OCCUPANCY-WEIGHTED SYMMETRIC ORTHOGONALISATION OF NATURAL ATOMIC ORBITALS

1. Problem and result

Conventions. All functions are real; ⟨f|g⟩ is the integral of fg over space and ‖f‖² = ⟨f|f⟩. A set of N functions is a row, φ = (φ₁, …, φ_N), so column j of a matrix X holds the coefficients of function j of the set φX. I is the unit matrix and ᵀ marks the transpose. The power 1/2 of a symmetric positive definite matrix is its unique symmetric positive definite square root; the power −1/2 is the inverse of that root.

Starting orbitals. Let γ be the spin-summed one-electron density operator of a molecule. Give each atom s-type basis functions bₘ, form the one-centre matrices Gₘₙ = ⟨bₘ|γ|bₙ⟩ and Ωₘₙ = ⟨bₘ|bₙ⟩, and solve

  G a = w Ω a,  aᵀΩa = 1.  (1)

Each solution defines a pre-orthogonal natural atomic orbital φᵢ = Σₘ aₘbₘ with occupancy wᵢ = ⟨φᵢ|γ|φᵢ⟩. The orbitals of one atom are taken orthonormal. Orbitals of different atoms may overlap.

Premises.

(P1) The φᵢ are normalised and linearly independent. The overlap matrix Sᵢⱼ = ⟨φᵢ|φⱼ⟩ is then positive definite with unit diagonal.

(P2) The weights wᵢ are fixed and positive.

Put W = diag(w₁, …, w_N) and M = WSW. M is symmetric, and it is positive definite because xᵀMx = ‖φWx‖² > 0 for every column x ≠ 0.

Problem. Among orthonormal sets ψ = (ψ₁, …, ψ_N), minimise the occupancy-weighted squared displacement

  D = Σᵢ wᵢ ‖ψᵢ − φᵢ‖².  (2)

Result. The minimiser φ′ is unique, and

  φ′ = φ W (WSW)^(−1/2),  D_min = 2 tr W − 2 tr M^(1/2).  (3)

Both routes start from ‖ψᵢ − φᵢ‖² = 2 − 2⟨φᵢ|ψᵢ⟩, which gives

  D = 2 tr W − 2F,  F = Σᵢ wᵢ⟨φᵢ|ψᵢ⟩.  (4)

Minimising D is therefore maximising F.

2. Route 1: Lagrange multipliers

Step 1. Matrix form. Take the trial set in the span of φ, so that ψ = φX. Then

  F = tr(WSX),  with the constraint XᵀSX = I.  (5)

Step 2. A maximum exists. The allowed set of X contains S^(−1/2) and is closed. It is bounded, since each column x obeys xᵀSx = 1 with S positive definite. The continuous function F attains its maximum on this compact set.

Step 3. The maximum is a Lagrange stationary point. A variation δX changes XᵀSX by δXᵀSX + XᵀSδX. The choice δX = XK/2 makes this change equal to any prescribed symmetric matrix K. The N(N + 1)/2 constraints thus have independent gradients, and the multiplier theorem applies.

Step 4. Stationarity. The constraint is symmetric, so its multipliers form a symmetric matrix Λ. Define

  L = tr(WSX) − ½ tr[Λ(XᵀSX − I)].

Cyclic permutation and transposition under the trace give

  δL = tr[δXᵀ(SW − SXΛ)].

This vanishes for all δX when SW = SXΛ. Since S is invertible, W = XΛ. Since det W ≠ 0, Λ is invertible too, and

  X = WΛ⁻¹.  (6)

Step 5. The multipliers. Insert (6) into the constraint: Λ⁻¹WSWΛ⁻¹ = I, that is,

  Λ² = M.  (7)

Conversely, every symmetric Λ that obeys (7) gives a stationary point through (6).

Step 6. Choice of the root. At a stationary point WSX = MΛ⁻¹ = Λ, so F = tr Λ. Write the eigenvalues of M as μₖ² with μₖ > 0. By (7) those of Λ are ±μₖ, so

  F = Σₖ (±μₖ).

F is largest when every sign is positive. Then Λ is positive definite, which fixes Λ = M^(1/2). Equations (6) and (4) now give (3).

Step 7. Two functions. Let s = ⟨φ₁|φ₂⟩ with |s| < 1, and put c = √(1 − s²). Then M₁₁ = w₁², M₂₂ = w₂² and M₁₂ = w₁w₂s. The positive root has determinant Δ = √(det M) = w₁w₂c; call its trace τ. The Cayley–Hamilton theorem, with Λ² = M, reads

  M − τΛ + ΔI = 0.

Its trace gives τ² = tr M + 2Δ, so

  τ = √(w₁² + w₂² + 2w₁w₂c).  (8)

Solving for Λ = (M + ΔI)/τ,

  Λ₁₁ = w₁(w₁ + w₂c)/τ,  Λ₂₂ = w₂(w₂ + w₁c)/τ,  Λ₁₂ = w₁w₂s/τ.

To invert, exchange the diagonal entries, reverse the sign of the off-diagonal ones and divide by Δ. Multiplying row i by wᵢ gives X, whose columns are

  φ₁′ = [(w₂ + w₁c) φ₁ − w₂s φ₂]/(τc),
  φ₂′ = [(w₁ + w₂c) φ₂ − w₁s φ₁]/(τc).  (9)

The minimum is D_min = 2(w₁ + w₂ − τ).

3. Route 2: singular values and a sum of squares

Here ψ is any orthonormal set of N square-integrable functions, inside or outside the span of φ.

Step 1. Absorb the weights. Put χᵢ = wᵢφᵢ, or χ = φW. Then ⟨χᵢ|χⱼ⟩ = Mᵢⱼ and F = Σᵢ ⟨χᵢ|ψᵢ⟩.

Step 2. Principal axes of the weighted set. By the spectral theorem M = Vμ²Vᵀ, with V orthogonal and μ = diag(μ₁, …, μ_N) positive. Define

  u = χVμ⁻¹.

The overlap matrix of u is μ⁻¹VᵀMVμ⁻¹ = I, so the uₖ are orthonormal. Solving for χ gives its singular value decomposition,

  χᵢ = Σₖ Vᵢₖ μₖ uₖ.  (10)

Step 3. Turn the trial set by the same matrix. Put y = ψV, or yₖ = Σᵢ ψᵢVᵢₖ. The yₖ are orthonormal because V is orthogonal, and ψ = yVᵀ. With (10),

  F = Σₖ μₖ ⟨uₖ| Σᵢ ψᵢVᵢₖ⟩ = Σₖ μₖ⟨uₖ|yₖ⟩.

Step 4. Complete the squares. Both uₖ and yₖ are normalised, so ⟨uₖ|yₖ⟩ = 1 − ½‖yₖ − uₖ‖². Equation (4) becomes an identity for every orthonormal trial set:

  D = 2 tr W − 2 Σₖ μₖ + Σₖ μₖ‖yₖ − uₖ‖².  (11)

Step 5. Read off the minimum. The first two terms do not depend on ψ. The last is non-negative and, as every μₖ is positive, vanishes precisely when y = u. This choice is allowed, since u is orthonormal. Hence

  φ′ = uVᵀ = φW Vμ⁻¹Vᵀ = φW M^(−1/2).

With Σₖ μₖ = tr M^(1/2), this is (3).

Step 6. Cost of leaving the minimum. Since y − u = (ψ − φ′)V with V orthogonal, Σₖ ‖yₖ − uₖ‖² = Σᵢ ‖ψᵢ − φᵢ′‖². Replacing each μₖ in the last term of (11) by the smallest, μ_min, gives

  D − D_min ≥ μ_min Σᵢ ‖ψᵢ − φᵢ′‖².  (12)

Step 7. Two functions, by plane geometry. By step 5 the minimiser lies in the plane of φ₁ and φ₂. It has their orientation, because det(WM^(−1/2)) > 0. For any orthonormal pair in this plane with this orientation, write

  φ₁ = ψ₁ cos θ₁ + ψ₂ sin θ₁,
  φ₂ = ψ₁ sin θ₂ + ψ₂ cos θ₂.  (13)

The overlap is s = sin(θ₁ + θ₂). The determinant of (13) is cos(θ₁ + θ₂); it is positive and so equals c = √(1 − s²). Therefore cos θ₂ = c cos θ₁ + s sin θ₁, and

  F = w₁ cos θ₁ + w₂ cos θ₂ = (w₁ + w₂c) cos θ₁ + w₂s sin θ₁.

This is the scalar product of the unit vector (cos θ₁, sin θ₁) with the vector (w₁ + w₂c, w₂s), whose length is the τ of (8). It is largest, F = τ, when the two are parallel. That condition and its counterpart with the labels exchanged give

  cos θ₁ = (w₁ + w₂c)/τ,  sin θ₁ = w₂s/τ,
  cos θ₂ = (w₂ + w₁c)/τ,  sin θ₂ = w₁s/τ.  (14)

Inverting (13),

  ψ₁ = (φ₁ cos θ₂ − φ₂ sin θ₁)/c,  ψ₂ = (φ₂ cos θ₁ − φ₁ sin θ₂)/c.

Inserting (14) reproduces (9). Equation (14) also gives w₁ sin θ₁ = w₂ sin θ₂: for s ≠ 0 the function of larger weight turns through the smaller angle.

4. Limits

Small overlap. At fixed weights c = 1 + O(s²) and τ = w₁ + w₂ + O(s²). Equation (9) becomes

  φ₁′ = φ₁ − s [w₂/(w₁ + w₂)] φ₂ + O(s²),
  φ₂′ = φ₂ − s [w₁/(w₁ + w₂)] φ₁ + O(s²).  (15)

The two admixtures add up to −s, which cancels the overlap at first order. Each function takes a share proportional to the weight of the other. From τ² = (w₁ + w₂)² − 2w₁w₂(1 − c),

  D_min = s² w₁w₂/(w₁ + w₂) + O(s⁴).

Equal weights. A common factor of the weights cancels in WM^(−1/2). For W = wI, equation (3) thus gives φ′ = φS^(−1/2), Löwdin's symmetric orthogonalisation. For two functions each acquires −s/[c√(2 + 2c)] of the other, or −s/2 at first order.

One weight vanishing. Let w₂ → 0 at fixed w₁ and s. Then τ → w₁, and (9) gives

  φ₁′ → φ₁,  φ₂′ → (φ₂ − sφ₁)/√(1 − s²).

This is Schmidt orthogonalisation with φ₁ kept.

5. Valence and Rydberg s functions in a model of H₂

Model. Lengths are in bohr, a₀. Nuclei A and B lie an assumed distance R = 1.4 a₀ apart. Each carries two normalised Gaussians (2ζ/π)^(3/4) exp(−ζρ²), with ρ the distance from the nucleus: a compact one, g, and a diffuse one, d. Their assumed exponents are 0.4 and 0.05 a₀⁻². By the Gaussian product theorem, functions of exponents ζ and η with centres a distance ℓ apart have the overlap

  [2√(ζη)/(ζ + η)]^(3/2) exp[−ζηℓ²/(ζ + η)].

Take the model density operator

  γ = n₊|σ₊⟩⟨σ₊| + n₋|σ₋⟩⟨σ₋|,  σ± = (g_A ± g_B)/√(2 ± 2⟨g_A|g_B⟩),

with an assumed n₋ = 0.02 and n₊ = 2 − n₋. All numbers below belong to this model.

Orbitals and weights. On either atom (1) has the solutions

  valence: v = 0.950 g + 0.0939 d,  w_v = 1.67,
  Rydberg: r = 1.15 d − 0.654 g,  w_r = 8.35 × 10⁻⁴.

The overlaps between the atoms are

  p = ⟨v_A|v_B⟩ = 0.700,  t = ⟨r_A|r_B⟩ = 0.861,  q = ⟨v_A|r_B⟩ = ⟨r_A|v_B⟩ = 0.154.

One pair. Take φ₁ = v_A and φ₂ = r_B by themselves, so that s = q. By (9), v_A acquires −7.75 × 10⁻⁵ of r_B, and r_B acquires −0.155 of v_A. The first-order values (15) are −7.65 × 10⁻⁵ and −0.153. With equal weights each function acquires −0.0779 of the other.

The function of smaller weight takes the larger admixture, as the two coefficients from (9) show when plotted against w₂/w₁ at the fixed overlap s = q = 0.154; the first-order forms (15) follow them closely throughout. The curves cross at the Löwdin value for equal weights and level off on either side at the Schmidt values, 0 and −s/c = −0.155. The pair v_A, r_B, with w_r/w_v = 4.99 × 10⁻⁴, lies far out on the Schmidt plateau, where the valence function is left almost unchanged.

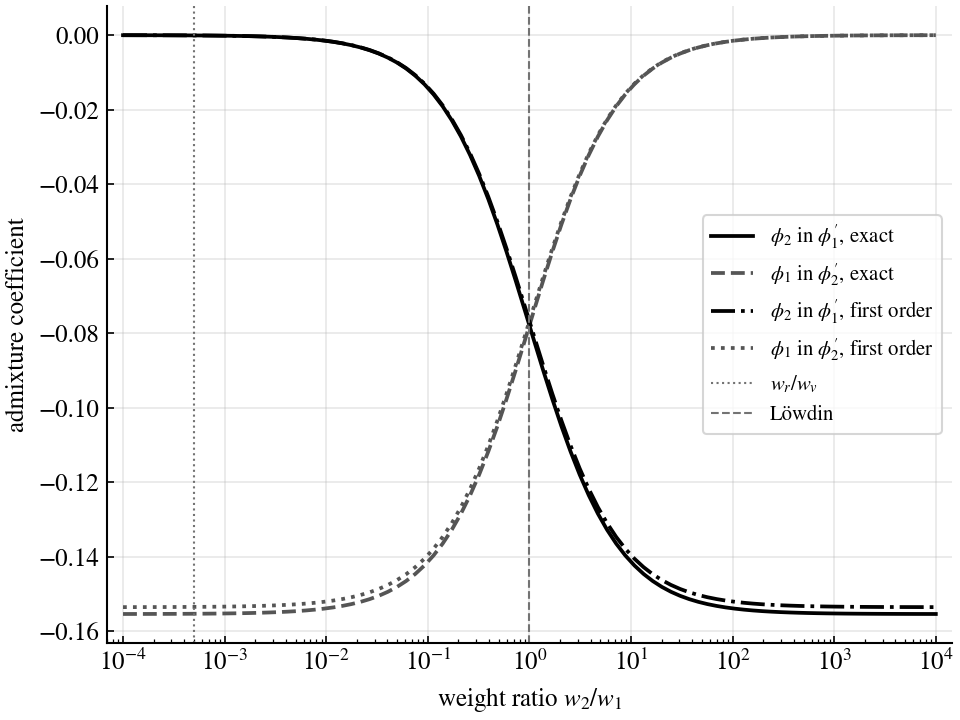

All four functions. Form the normalised combinations

  v± = (v_A ± v_B)/√(2 ± 2p),  r± = (r_A ± r_B)/√(2 ± 2t).

The change from the A and B functions to (A ± B)/√2 is orthogonal and splits M into a plus block and a minus block. In these blocks the weighted functions χ are w_v√(1 ± p) v± and w_r√(1 ± t) r±. Each block is therefore the problem solved by (9), with

  w₁ = w_v√(1 ± p),  w₂ = w_r√(1 ± t),  s = ±q/√[(1 ± p)(1 ± t)].

The two overlaps are s₊ = 0.0863 and s₋ = −0.750. Transforming back gives v_A′ = (v₊′ + v₋′)/√2 and v_B′ = (v₊′ − v₋′)/√2, and likewise for r. Setting w_v = w_r in the same formulas gives the Löwdin set. In the table D is evaluated with the occupancies for both sets.

  Quantity | Löwdin set | Occupancy-weighted set
  coefficient of v_A in v_A′ | 1.59 | 1.30
  coefficient of v_B in v_A′ | −0.819 | −0.529
  coefficient of r_A in v_A′ | 0.656 | 4.99 × 10⁻⁴
  coefficient of r_B in v_A′ | −0.689 | −5.32 × 10⁻⁴
  ‖v_A′ − v_A‖² | 0.181 | 0.148
  ‖r_A′ − r_A‖² | 0.311 | 0.394
  D | 0.605 | 0.497

With occupancy weights the valence function takes up less of the Rydberg functions and moves less. The Rydberg function moves more, and D is lower.

A lower bound. Apply route 2 to the pair v_A, v_B with unit weights, for which τ = √(1 + p) + √(1 − p). Any orthonormal pair with equal displacements, whatever other functions it contains, then obeys

  ‖v_A′ − v_A‖² ≥ 2 − √(1 + p) − √(1 − p) = 0.148.

The Löwdin set exceeds this bound by 0.032, the weighted set by 1.9 × 10⁻⁸.

Electron count. The occupancies of the overlapping orbitals add up to 2(w_v + w_r) = 3.35. The set φ′ is orthonormal and its span contains σ₊ and σ₋, so Σᵢ ⟨φᵢ′|γ|φᵢ′⟩ = n₊ + n₋ = 2. In the weighted set each atom holds 0.9928 electrons in v′ and 0.0072 in r′.

6. What each route assumes

Both routes. They use real functions, (P1), (P2) and the measure (2), which is linear in the weights. The weights are those of the starting orbitals and are not varied with ψ. Neither route uses (1), so (3) holds for any positive weights and any functions that obey (P1). Neither uses small overlap: (9) holds for all |s| < 1, and the expansion in s enters at (15).

Route 1. It assumes from the outset that the new functions lie in the span of the old, and it proves minimality within that span. It needs compactness for the existence of a maximum of F, and independent constraint gradients for the multiplier theorem. Stationarity leaves the signs of the eigenvalues of Λ open; comparing the values of F and using the uniqueness of the positive definite root settles them. The symmetry of Λ = WSX supplies a condition obeyed at every stationary point:

  wᵢ⟨φᵢ|φⱼ′⟩ = wⱼ⟨φⱼ|φᵢ′⟩.

Route 2. It needs the spectral theorem for M and the positivity of the norm. It takes no derivative and presupposes neither the existence of a minimum nor a restriction to the span. Existence, uniqueness and the fact that φ′ lies in the span all follow from (11). It thus proves what route 1 assumes, and it adds the bound (12).

Positive weights. Route 1 uses them to invert Λ, route 2 to divide by μₖ and to conclude y = u. The smallest eigenvalue of M cannot exceed a diagonal entry, so μ_min ≤ wᵢ for every i, and the coefficient in (12) vanishes with the smallest weight. For two functions with w₂ = 0, D is minimised by ψ₁ = φ₁ together with any normalised ψ₂ orthogonal to it. The Schmidt pair is the member of this family selected by the limit w₂ → 0. In the H₂ model, n₋ = 0 would give G rank one and hence w_r = 0, so (P2) requires n₋ > 0 there.